The first-Matsubara-frequency rule when the scattering strength depends on temperature

The self-energy Σ describes how interactions shift and damp electron levels. Take a paramagnetic single-band Hubbard model with on-site repulsion U, half-bandwidth D, fixed occupation ν per spin and momentum-independent Σ. Set ħ = k_B = 1 and measure the energy ω from the chemical potential. Integrals cover all real ω.

The rule

For a Fermi liquid with quasiparticle weight Z, at small ω and temperature T, the retarded self-energy is

Σᴿ(ω) = −λω − iC(ω² + π²T²), with λ = 1/Z − 1.

Real terms even in ω are omitted because they stay real on the imaginary axis. Replacing ω by iωₙ, with positive Matsubara frequencies ωₙ = (2n + 1)πT, gives

Im Σ(iωₙ) = −λωₙ + C(ωₙ² − π²T²).

The C term vanishes at ω₀ = πT, leaving −λπT.

Where the assumption enters

Write the damping as Γ = −Im Σᴿ = (ω² + π²T²)c(ω,T), with c(0,0) = C. The assumption examined is that the scattering strength c is independent of T.

Causality gives the spectral representation Σ(z) = Uν + (1/π)∫Γ dω/(z − ω) at complex energy z, so

Im Σ(iωₙ) = −(ωₙ/π)∫Γ dω/(ω² + ωₙ²).   (1)

At ω₀ the denominator cancels the thermal factor in Γ:

Im Σ(iπT) = −T∫c(ω,T) dω.   (2)

The limit T → 0 identifies λ = (1/π)∫c(ω,0) dω. If c is independent of T, (2) equals −λπT whatever its frequency dependence.

Dropping the assumption

The Hubbard sum rule for the 1/z coefficient of Σ fixes the total weight W:

W = (1/π)∫Γ dω = U²ν(1 − ν).   (3)

With c independent of T, the integral would give W + λπ²T². Hence c must change with temperature.

Adopt the weaker premise that c keeps its shape and changes its height: c(ω,T) = s(T)c(ω,0). Then (3) requires s(W + λπ²T²) = W, so

s = 1/[1 + (πT/Ω)²], with Ω² = W/λ.

Inserting this in (2) and expanding for πT < Ω gives

Im Σ(iπT) = −sλπT = −λπT + λ(πT)³/Ω² + O(T⁵).   (4)

The T² term remains absent. The first correction is cubic and reduces the magnitude.

Its coefficient depends on the premise. If c instead narrows at fixed height, c(ω,T) = c(ω/r,0), then (3) requires r³ + r(πT/Ω)² = 1. Equation (2) gives −rλπT with r ≈ 1 − (πT/Ω)²/3, so the cubic term is one third as large.

Size at U/D = 4

Assume D = 1 eV, hole doping δ = 0.2 and Z = 0.2. The results belong to these model parameters and the fixed-shape premise. Then ν = (1 − δ)/2 = 0.40, λ = 4.0 and Ω = 0.980 eV.

Equation (4) falls short of the rule by the fraction 1 − s. Reading Z from the first Matsubara frequency therefore returns 1/(1 + sλ):

T (K) | shortfall (%) | apparent Z
100 | 0.076 | 0.2001
300 | 0.68 | 0.2011
600 | 2.7 | 0.2044

To compare with the next frequency, assume the shape c(ω,0) = C/(1 + ω²/Ω²)² with C = 2λ/Ω, which reproduces λ and W. Equation (1) gives

Im Σ(iωₙ) = −sλ[ωₙ − (ωₙ² − π²T²)(1/(ωₙ + Ω) + Ω/(ωₙ + Ω)²)].

At 300 K the shortfall from −λωₙ is 32% at ω₁ = 3πT, where the quadratic term survives, against 0.68% at ω₀.

The shortfall from −λωₙ, as a fraction 1 + Im Σ(iωₙ)/(λωₙ), is plotted against temperature on logarithmic axes for λ = 4.0 and Ω = 0.980 eV. At low T it grows as T² at ω₀ under either premise, and is one third as large if c narrows at fixed height as if it keeps its shape. At ω₁, with the shape assumed above, it starts linearly in T and stays far larger over the whole range.

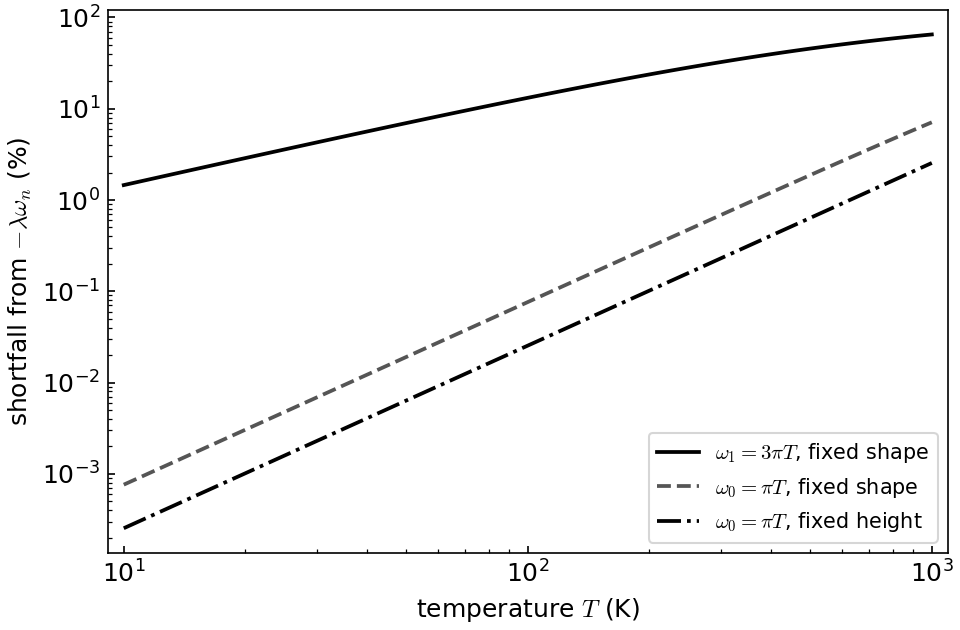

